# Break-even time of a floating-rail drowsy mode

Floating the supply rail of an idle SRAM array saves energy only if the sleep lasts long enough. One capacitor, one conductance and one switch are enough to derive the break-even time in closed form.

## The model

The array hangs on a local rail with voltage $V$ to ground. An ideal switch joins the rail to the supply $V_{DD}$.

- The rail has a constant capacitance $C$ to ground.
- The cells leak a current $GV$. Cells in parallel add their conductances, so $G$ stands for the whole array.
- The open switch carries no current. The closed switch recharges the rail in a time so short that leakage during the recharge is left out.
- One sleep cycle (switch off, then on) costs a control energy $E_g$.

All energies are counted **at the supply**: what matters is the energy drawn with a sleep of length $t$, compared with staying awake for the same $t$. A positive saving $S$ means that sleeping draws less.

## Solving it

With the switch open, the rail obeys $C\,dV/dt=-GV$ and starts from $V_{DD}$:

$$V(t)=V_{DD}\,e^{-t/\tau},\qquad \tau=\frac{C}{G}.$$

The supply then has these entries:

| Entry | Energy drawn |
|---|---|
| Awake for $t$ | $GV_{DD}^2\,t$ |
| Asleep, rail floating | $0$ |
| Recharge at wake-up | $CV_{DD}\,[V_{DD}-V(t)]$ |
| Switch control | $E_g$ |

The recharge entry is the missing charge $C[V_{DD}-V(t)]$ times the supply voltage at which it is delivered. Subtracting the last three entries from the first and using $C=G\tau$ gives

$$S(t)=GV_{DD}^2\left[t-\tau\left(1-e^{-t/\tau}\right)\right]-E_g .$$

The term with $\tau(1-e^{-t/\tau})$ **is** the recharge energy. Recharging therefore adds no further penalty to this formula, and subtracting it again would count it twice.

### Cross-check by heat

The same result follows from where the energy ends up. During sleep the leakage path turns the lost stored energy into heat, $\tfrac12C(V_{DD}^2-V^2)$. During the recharge the switch dissipates $\tfrac12C(V_{DD}-V)^2$. Their sum is

$$\tfrac12C(V_{DD}^2-V^2)+\tfrac12C(V_{DD}-V)^2=CV_{DD}(V_{DD}-V),$$

which is the recharge entry of the table. In this heat account the switch loss is a separate item; in the supply account it is already inside the recharge entry. Use one account or the other, not a mixture.

## Break-even in closed form

Measure time and control energy in the model's own units:

$$x=\frac{t}{\tau},\qquad \varepsilon=\frac{E_g}{CV_{DD}^2}.$$

Then $S=0$ reads

$$x-1+e^{-x}=\varepsilon .$$

The left side is zero at $x=0$, has the positive slope $1-e^{-x}$ for $x>0$, and grows without bound. For each $\varepsilon>0$ there is thus one positive solution.

To find it, set $y=x-1-\varepsilon$. The equation becomes $y=-e^{-x}$, or $y\,e^{y}=-e^{-1-\varepsilon}$. Since $x>0$ means $-1<y<0$, the principal branch $W_0$ of the Lambert function applies:

$$t_{be}=\tau\left[1+\varepsilon+W_0\!\left(-e^{-1-\varepsilon}\right)\right].$$

### Short sleeps

For $t\ll\tau$, expand $x-1+e^{-x}=x^2/2-x^3/6+\dots$ The terms linear in $x$ cancel: at first the recharge returns just the charge that an awake array would have drawn. The leading term gives

$$t_0=\tau\sqrt{2\varepsilon}=\frac{\sqrt{2CE_g}}{GV_{DD}} .$$

Keeping the cubic term gives the next correction,

$$t_{be}\approx t_0+\frac{t_0^2}{6\tau}.$$

The estimate $t_0$ is early for every $\varepsilon>0$. The difference $x^2/2-(x-1+e^{-x})$ vanishes at $x=0$ and has the slope $x-1+e^{-x}>0$, so the quadratic form overstates the saving.

## Numbers for a model array

Take a model high-threshold array at $V_{DD}=$ 0.8 V, with assumed values $C=$ 20 pF, $G=$ 0.5 µA/V and $E_g=$ 0.32 pJ. Then $\tau=$ 40 µs and $\varepsilon=$ 0.0250.

| Way of finding the break-even | Time (µs) |
|---|---|
| Closed form $t_{be}$ | 9.29 |
| Short-sleep formula $t_0$ | 8.94 |
| With the correction $t_0^2/(6\tau)$ | 9.28 |
| Recharge forgotten, $E_g/(GV_{DD}^2)$ | 1 |
| Recharge subtracted twice | 65.4 |

The short-sleep formula is low by 3.7 percent here. The last two rows show the price of wrong bookkeeping in either direction.

At $t_{be}$ the balance closes as follows: staying awake would draw 2.97 pJ, while sleeping draws 2.65 pJ for the recharge and 0.32 pJ for the control.

### Does the data survive until break-even?

A drowsy mode has to keep the stored bits. Assume that the cells hold their data while the rail stays at or above $V_h=$ 0.5 V. The longest permitted sleep is

$$t_h=\tau\ln\frac{V_{DD}}{V_h},$$

which is 18.8 µs. At $t_{be}$ the rail is still at 0.634 V, so this model array breaks even before it reaches the hold limit. Sleeping right up to $t_h$ saves 0.896 pJ per cycle.

Sleep length $t$ is varied in the plot of the saving $S(t)$, with $V_{DD}=$ 0.8 V, $C=$ 20 pF, $G=$ 0.5 µA/V and $E_g=$ 0.32 pJ held fixed. The full balance crosses zero at $t_{be}$ and keeps rising up to the hold limit $t_h$, so the sleeps that both save energy and keep the data lie between the two vertical lines. The quadratic short-sleep form crosses zero slightly too early and overstates the saving more and more as the sleep gets longer.

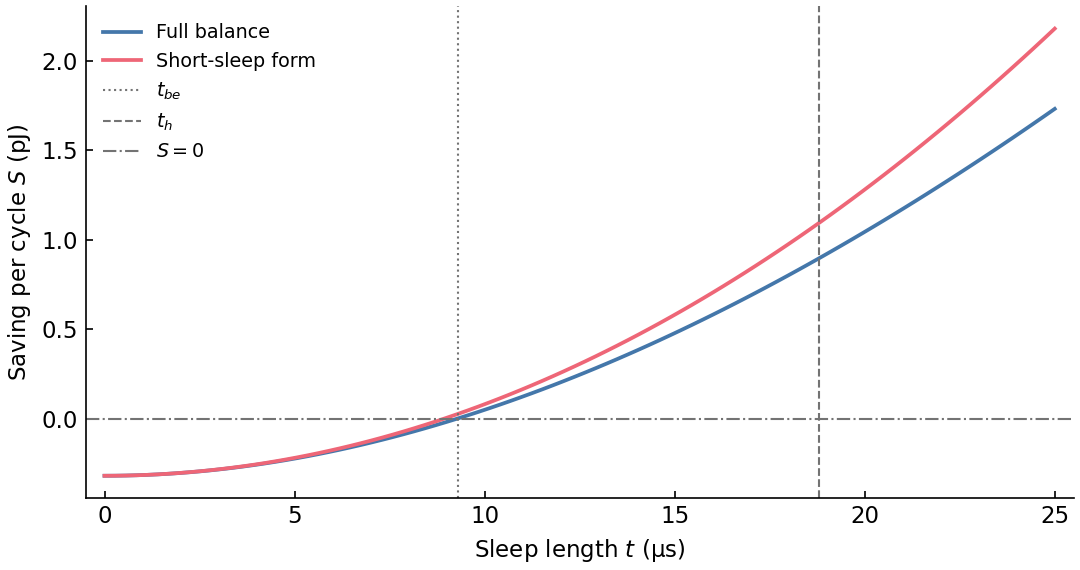

Putting $t_h$ into $S\ge0$ gives a budget for the switch control:

$$E_g\le CV_{DD}^2\left[\ln\frac{V_{DD}}{V_h}-1+\frac{V_h}{V_{DD}}\right].$$

Here the budget is 1.22 pJ. With a larger $E_g$, no permitted sleep would save energy.

## Comparison with the general statement

Now let the leakage be any smooth function $I(V)$ of the rail voltage, with the other premises unchanged. The charge lost during sleep is $\int_0^t I(V(t'))\,dt'$, and the supply replaces it at $V_{DD}$. Hence

$$S(t)=V_{DD}\int_0^t\left[I(V_{DD})-I(V(t'))\right]dt'-E_g .$$

The saving comes from the *drop* in leakage as the rail sinks. If the current did not depend on voltage, the integral would vanish and each sleep cycle would lose $E_g$.

For short sleeps, write $I_0=I(V_{DD})>0$ and $g=dI/dV$ at $V_{DD}$, with $g>0$. The rail falls by $I_0t'/C$ to first order, the leakage falls by $gI_0t'/C$, and the integral gives

$$S(t)\approx\frac{V_{DD}\,g\,I_0}{2C}\,t^2-E_g,\qquad t_0=\sqrt{\frac{2CE_g}{V_{DD}\,g\,I_0}} .$$

The one-conductance model is the case $I(V)=GV$. There $g=G$ and $I_0=GV_{DD}$, the integral becomes the bracket $t-\tau(1-e^{-t/\tau})$ times $GV_{DD}$, and $t_0$ becomes $\sqrt{2CE_g}/(GV_{DD})$. The small model thus reproduces the general balance at every $t$ for linear leakage. For another leakage law, the supply balance stays the same, while the exponential and the Lambert form have to be replaced by the solution of $C\,dV/dt=-I(V)$.